\section*{Two coupled defect levels in a depleted silicon diode}

Take the depletion region of a reverse-biased diode and drop capture of free carriers. Level 1 (upper, energy $E_1$) exchanges electrons with the conduction band, and level 2 (lower, $E_2$) exchanges holes with the valence band. Their electron occupations are $f_1,f_2$. Write $\alpha=c_{n1}N_1$, $\beta=c_{p2}N_2$, with $c$ the capture coefficients and $N$ the densities. Boltzmann statistics give
\begin{equation}
n_1=n_i e^{(E_1-E_i)/kT},\qquad p_2=n_i e^{(E_i-E_2)/kT},
\end{equation}
with degeneracy factors absorbed in the level energies. Net transfer from level 1 to level 2 is
\begin{equation}
R_{12}=r\left[f_1(1-f_2)-\varepsilon f_2(1-f_1)\right],\qquad \varepsilon=e^{-(E_1-E_2)/kT}.
\end{equation}

\textbf{Predict:} which way do electrons flow during generation?

Upward: level 2 emits a hole, passes its electron to level 1, and level 1 emits it. In steady state
\begin{equation}
G=af_1=b(1-f_2)=-R_{12},\qquad a=\alpha n_1,\quad b=\beta p_2 .
\end{equation}
Substituting $f_1=G/a$ and $1-f_2=G/b$ gives the quadratic
\begin{equation}
(1-\varepsilon)G^2+\left[\frac{ab}{r}+\varepsilon(a+b)\right]G-\varepsilon ab=0 .
\end{equation}
Since $n_1p_2\varepsilon=n_i^2$, the last term is $G_0^2$, with $G_0=n_i\sqrt{\alpha\beta}$.

\subsection*{The smallest case}

Set $\alpha=\beta$ and place the levels symmetrically about $E_i$. With $q=\sqrt{\varepsilon}$, $a=b=G_0/q$. Let $g=G/G_0$ and $s=G_0/(r\varepsilon)$. Then
\begin{equation}
(1-q^2)g^2+(2q+s)g-1=0,
\end{equation}
whose positive root is
\begin{equation}
g=\frac{2}{2q+s+\sqrt{4+4qs+s^2}}\;\xrightarrow{\;s\to0\;}\;\frac{1}{1+q}.
\end{equation}

\textbf{Predict:} with fast transfer ($s\to0$), does separating the levels lower $G$?

It raises $G$, from $G_0/2$ at $q=1$ towards $G_0$ as $q\to0$. Compare one uncoupled level at $E_1$ with capture frequency $\alpha$ for both carriers:
\begin{equation}
\frac{G_{\rm single}}{G_0}=\frac{q}{1+q^2}.
\end{equation}
This equals $1/2$ at midgap and falls as the level moves away.

\subsection*{Numbers}

The silicon gap is 1.12 eV at 300 K (compiled by Wing, 2021). Assume $E_i$ at midgap, each level 0.46 eV from its own band edge, $n_i=$ 0.01 $\mu$m$^{-3}$, $\alpha=\beta=$ 1000 s$^{-1}$ and $s=$ 0.002. The separation is 0.200 eV and $q=$ 0.0209.

\textbf{Predict} $g$ for the pair and for the single level.

The model pair gives $g=$ 0.979, or $G=$ 9.79 $\mu$m$^{-3}$\,s$^{-1}$. The single level gives 0.0209.

The plot below shows $G/G_0$ against the separation $E_1-E_2$ at 300 K, for the symmetric pair with fast transfer ($s\to0$) and for the single level at $E_1$, with $\alpha=\beta$ throughout. Both curves start at $1/2$ with the levels at midgap; as the separation grows, the pair rises towards $G_0$ while the single level falls towards zero. The vertical line marks the separation of the model pair, 0.200 eV.

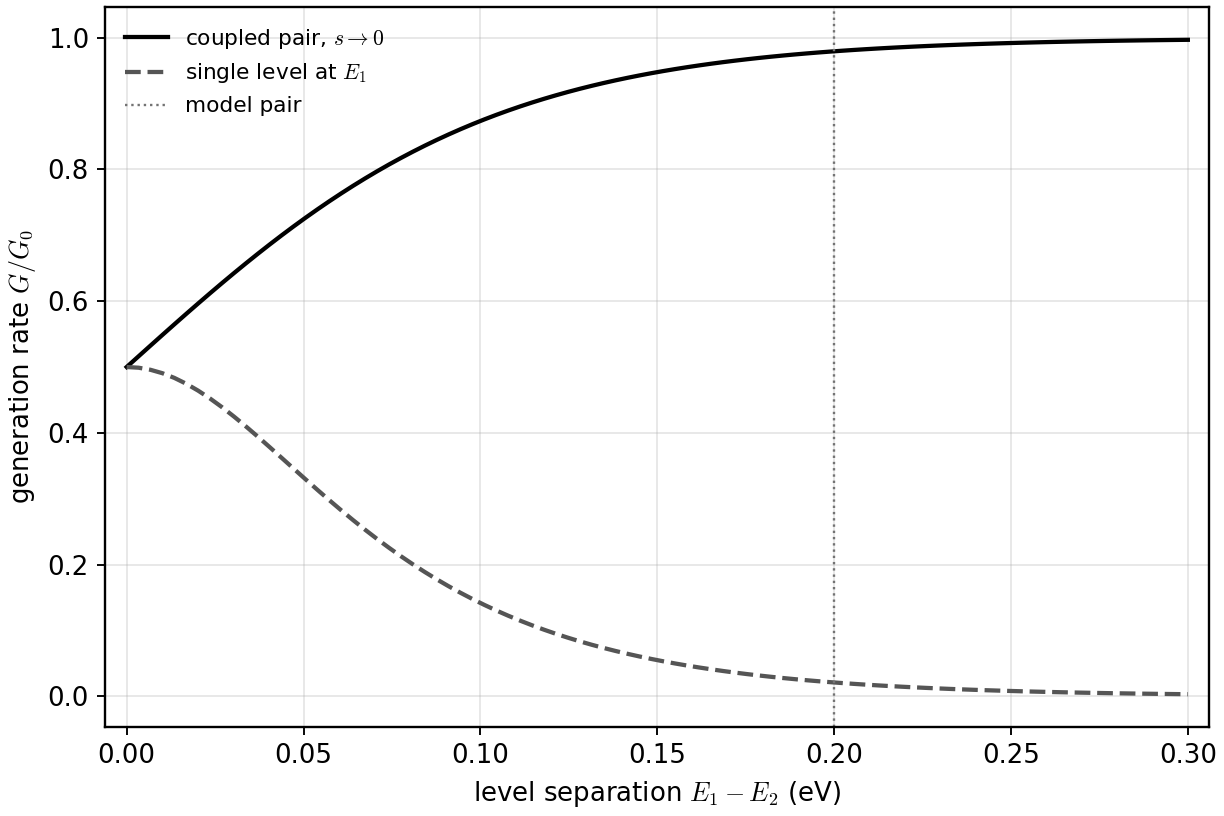

\subsection*{The general statement}

Now let $\alpha\ne\beta$ and drop the symmetry. Define
\begin{equation}
A=\frac{G_0}{a}=\sqrt{\frac{\beta}{\alpha}}\,e^{-(E_1-E_i)/kT},\qquad
B=\frac{G_0}{b}=\sqrt{\frac{\alpha}{\beta}}\,e^{-(E_i-E_2)/kT}.
\end{equation}
Then $f_1=Ag$, $1-f_2=Bg$ and $AB=\varepsilon$. Fast transfer makes the bracket in $R_{12}$ vanish, so
\begin{equation}
g^2=(1-Ag)(1-Bg).
\end{equation}

\textbf{Predict} the limit $A,B\to0$.

Both factors tend to 1, hence
\begin{equation}
G\to n_i\sqrt{c_{n1}N_1\,c_{p2}N_2}.
\end{equation}
The energies cancel provided $f_1\ll1$ and $1-f_2\ll1$. The symmetric case is $A=B=q$, which returns $g=1/(1+q)$.

A single centre with capture frequencies $\alpha,\beta$ and emission densities $n_t,p_t$, where $n_tp_t=n_i^2$, has
\begin{equation}
G_{\rm single}=\frac{\alpha\beta n_i^2}{\alpha n_t+\beta p_t}\le\frac{G_0}{2},
\end{equation}
because the denominator is at least $2G_0$. With fast transfer and $A,B\to0$, the coupled pair therefore approaches twice the rate of the best single centre with the same $\alpha$ and $\beta$.